# How large is the error of semicanonical local MP2 amplitudes?

**Question.** I run closed-shell MP2 with localized occupied orbitals, so the occupied Fock matrix $f_{ik}$ is not diagonal. If I drop its off-diagonal elements, I get the amplitudes in one step:

$$T^{(0)\,ab}_{ij}=-\frac{K_{ij}^{ab}}{\varepsilon_a+\varepsilon_b-f_{ii}-f_{jj}} .$$

What error does this make in the energy? Does it matter whether I insert $T^{(0)}$ into the linear energy formula or into the Hylleraas functional? And when does iterating on the neglected coupling converge? Methane with four bond orbitals would be a good example.

---

**Answer.** It matters. The linear energy has an error of first order in the off-diagonal $f_{ik}$, given by $\langle T_0|V|T_0\rangle$ at that order. The Hylleraas energy contains this term, and its error starts at second order. The derivation follows.

## Premises and notation

- The orbitals are real and orthonormal, and the reference $\Phi_0$ is a converged closed-shell Hartree–Fock determinant, so $f_{ia}=0$.
- $i,j,k,l$ are localized occupied orbitals. $a,b$ are canonical virtual orbitals with energies $\varepsilon_a$. All pairs share the same virtual space.
- Every virtual energy lies above every eigenvalue of the occupied Fock matrix.
- $K_{ij}^{ab}=(ia|jb)$ in charge-density notation, and $T_{ij}^{ab}=T_{ji}^{ba}$.

With the spin-summed excitation operators $E_{ai}$, a doubles function is

$$\psi_T=\tfrac12\sum_{ijab}T_{ij}^{ab}E_{ai}E_{bj}\Phi_0 .$$

Wick's theorem and the pair symmetry of $T$ give the overlap

$$\langle\psi_X|\psi_Y\rangle=\sum_{ijab}X_{ij}^{ab}\left(2Y_{ij}^{ab}-Y_{ij}^{ba}\right)\equiv\langle X|Y\rangle .$$

This is a positive inner product: the exchange $P$ of $a$ and $b$ has eigenvalues $\pm1$, so $2-P$ has eigenvalues 1 and 3.

## Step 1: the linear problem

The Fock operator is $F=\sum_{pq}f_{pq}E_{pq}$, with $F\Phi_0=E_0\Phi_0$. Since $f_{ia}=0$ and the virtuals are canonical,

$$[F,E_{ai}]=\varepsilon_aE_{ai}-\sum_k f_{ik}E_{ak}.$$

Applying this to both excitation operators in $\psi_T$ and relabelling the occupied indices gives $(F-E_0)\psi_T=\psi_{AT}$, with

$$(AT)_{ij}^{ab}=(\varepsilon_a+\varepsilon_b)T_{ij}^{ab}-\sum_k\left(f_{ik}T_{kj}^{ab}+f_{kj}T_{ik}^{ab}\right).$$

Split $A=D+V$. The diagonal part $D$ multiplies by $\varepsilon_a+\varepsilon_b-f_{ii}-f_{jj}$, and

$$(VT)_{ij}^{ab}=-\sum_{k\ne i}f_{ik}T_{kj}^{ab}-\sum_{k\ne j}f_{kj}T_{ik}^{ab}.$$

Both parts are symmetric in the plain sum over indices and commute with $P$. They are therefore self-adjoint in $\langle\cdot|\cdot\rangle$.

Both $A$ and $D$ are also positive:

- Rotating the occupied orbitals to canonical ones, with energies $\varepsilon_m$, turns the eigenvalues of $A$ into $\varepsilon_a+\varepsilon_b-\varepsilon_m-\varepsilon_n>0$.
- Each $f_{ii}$ is a weighted mean of the $\varepsilon_m$, so it lies below every virtual energy, and $D>0$.

The doubles part of $H\Phi_0$ is $\psi_K$. The Hylleraas functional $2\langle\psi_T|H|\Phi_0\rangle+\langle\psi_T|F-E_0|\psi_T\rangle$ thus becomes

$$J[T]=2\langle T|K\rangle+\langle T|A|T\rangle .$$

Let $T_*$ solve $AT_*=-K$. For any change $\delta$,

$$J[T_*+\delta]=J[T_*]+2\langle\delta|K+AT_*\rangle+\langle\delta|A|\delta\rangle
=J[T_*]+\langle\delta|A|\delta\rangle. \tag{1}$$

So $T_*$ is the minimum. Its value is the MP2 correlation energy, $E_2=J[T_*]=\langle K|T_*\rangle$.

## Step 2: the amplitude error

The semicanonical amplitudes satisfy $DT_0=-K$. Hence $(D+V)T_*=DT_0$, and subtracting $(D+V)T_0$ from both sides gives

$$T_*-T_0=-(D+V)^{-1}VT_0. \tag{2}$$

## Step 3: the two energies

**Hylleraas energy.** Put $\delta=T_0-T_*=(D+V)^{-1}VT_0$ into (1). One factor $D+V$ cancels one inverse:

$$\boxed{J[T_0]-E_2=\langle T_0|V(D+V)^{-1}V|T_0\rangle\ \ge 0} \tag{3}$$

**Linear energy.** Define $E_{\rm lin}=\langle K|T_0\rangle$. Because $\langle T_0|D|T_0\rangle=-\langle T_0|K\rangle$,

$$J[T_0]=2\langle T_0|K\rangle-\langle T_0|K\rangle+\langle T_0|V|T_0\rangle
=E_{\rm lin}+\langle T_0|V|T_0\rangle. \tag{4}$$

Combining (3) and (4),

$$\boxed{E_2-E_{\rm lin}=\langle T_0|V|T_0\rangle-\langle T_0|V(D+V)^{-1}V|T_0\rangle} \tag{5}$$

To read off the orders, replace $V$ by $\lambda V$ at fixed $D$ and $K$. Then $T_0$ does not change. The first term of (5) is proportional to $\lambda$, while the second starts as $\lambda^2\langle T_0|VD^{-1}V|T_0\rangle$. The linear energy misses both terms, and the Hylleraas energy misses the second alone.

## Step 4: Jacobi iteration

Moving the coupling to the right-hand side gives the iteration

$$T_{n+1}=-D^{-1}(K+VT_n).$$

The solution $T_*$ is its fixed point, so subtraction yields

$$T_{n+1}-T_*=-D^{-1}V\,(T_n-T_*).$$

Since $D>0$, we can write $D^{-1}V=D^{-1/2}SD^{1/2}$ with the self-adjoint $S=D^{-1/2}VD^{-1/2}$. Thus $D^{-1}V$ is diagonalizable with real eigenvalues $s$, and each error component is multiplied by $-s$ per step. The iteration converges from every starting point if and only if

$$\rho(D^{-1}V)=\max|s|<1 .$$

Positivity of $A$ makes $1+S=D^{-1/2}AD^{-1/2}$ positive, so $s>-1$ is already guaranteed. The condition left to check is $s<1$.

The first step also gives a useful identity. From $T_1=T_0-D^{-1}VT_0$,

$$\langle K|T_1\rangle=E_{\rm lin}-\langle D^{-1}K|V|T_0\rangle=E_{\rm lin}+\langle T_0|V|T_0\rangle=J[T_0].$$

One Jacobi step followed by the linear formula therefore gives the same energy as the Hylleraas functional at $T_0$.

## Methane with four bond orbitals

Freeze the canonical carbon core orbital. The four equivalent bond orbitals then span the valence $a_1$ and $t_2$ orbitals. By tetrahedral symmetry $f_{ii}=\alpha$ and $f_{ik}=\beta$ for $i\neq k$. The vector $(1,1,1,1)/2$ has eigenvalue $\alpha+3\beta=\varepsilon_{a_1}$, and the three vectors orthogonal to it have $\alpha-\beta=\varepsilon_{t_2}$. Therefore

$$\beta=\frac{\varepsilon_{a_1}-\varepsilon_{t_2}}4,\qquad \alpha=\frac{\varepsilon_{a_1}+3\varepsilon_{t_2}}4 .$$

To keep the algebra short, use a model with one totally symmetric virtual orbital $v$. With $a=b=v$ the inner product reduces to $\langle X|Y\rangle=\sum_{ij}X_{ij}Y_{ij}$. Symmetry leaves two integrals, $K_{ii}=g$ and $K_{ij}=h$ for $i\ne j$.

Let $P_a$ project on the $a_1$ vector and let $P_t=1-P_a$. Then

$$K=k_aP_a+k_tP_t,\qquad k_a=g+3h,\quad k_t=g-h .$$

Here $D$ is the number $\Delta=2(\varepsilon_v-\alpha)$, and $VX=-(GX+XG)$ with $G=\beta(3P_a-P_t)$. Hence $V$ multiplies $P_a$ by $-6\beta$ and $P_t$ by $+2\beta$. The traces of $P_a$ and $P_t$ are 1 and 3, so

$$E_{\rm lin}=-\frac{k_a^2+3k_t^2}{\Delta},\qquad
\langle T_0|V|T_0\rangle=-\frac{6\beta(k_a^2-k_t^2)}{\Delta^2},$$

$$J[T_0]-E_2=\frac{4\beta^2}{\Delta^2}\left[\frac{9k_a^2}{\Delta-6\beta}+\frac{3k_t^2}{\Delta+2\beta}\right],$$

$$E_2=-\frac{k_a^2}{\Delta-6\beta}-\frac{3k_t^2}{\Delta+2\beta}.$$

On mixed $a_1$–$t_2$ products $V$ has the eigenvalue $-2\beta$. The spectral radius is thus $\rho=6|\beta|/\Delta$. For $\beta<0$, $\rho<1$ means $2\varepsilon_v>3\varepsilon_{t_2}-\varepsilon_{a_1}$.

**Numbers.** The assumed model parameters are $\varepsilon_{a_1}=$ −25 eV, $\varepsilon_{t_2}=$ −15 eV, $\varepsilon_v=$ 5 eV, $g=$ 0.8 eV and $h=$ 0.3 eV. They give $\beta=$ −2.50 eV and $\Delta=$ 45 eV.

| Quantity | Value (meV) |
|---|---:|
| $E_{\rm lin}$ | -80.89 |
| $\langle T_0\vert V\vert T_0\rangle$ | 19.56 |
| $J[T_0]$ | -61.33 |
| $E_2$ | -66.92 |
| Error of the linear energy, $E_{\rm lin}-E_2$ | -13.97 |
| Error of the Hylleraas energy, $J[T_0]-E_2$ | 5.58 |

In this model the linear energy lies below $E_2$ and the Hylleraas energy lies above it, with the smaller absolute error. The spectral radius is 0.333, so the Jacobi iteration converges to $T_*$.

The Hylleraas energy $J[T_0]$ starts out tangent to $E_2$ at $\lambda=0$, while the linear energy stays constant and separates from $E_2$ at first order. The three energies of the methane model are plotted against the factor $\lambda$ in $V\to\lambda V$, with $\Delta=$ 45 eV, $\beta=$ −2.50 eV, $g=$ 0.8 eV and $h=$ 0.3 eV held fixed. The right edge, $\lambda=1$, corresponds to the values in the table.

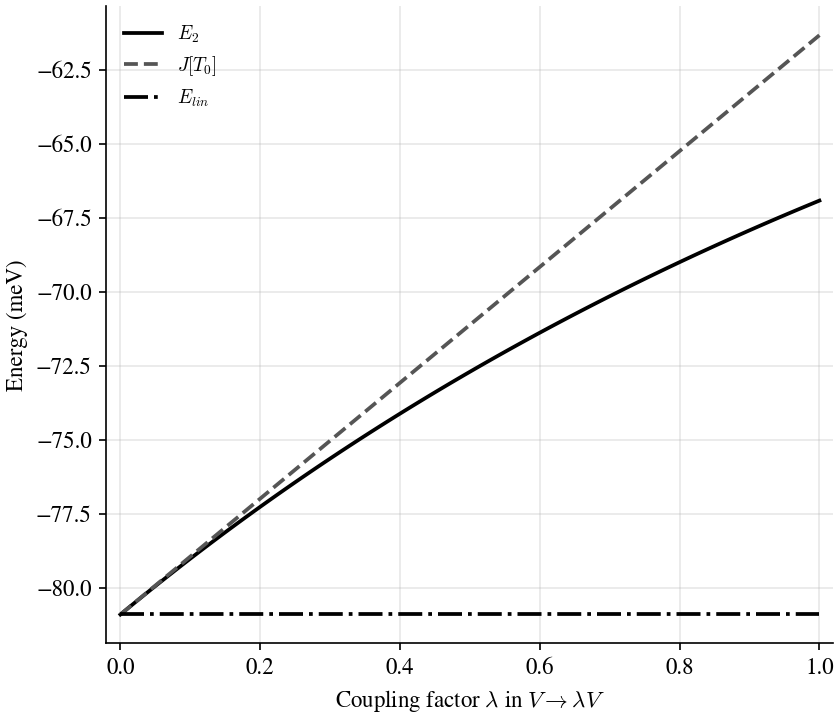

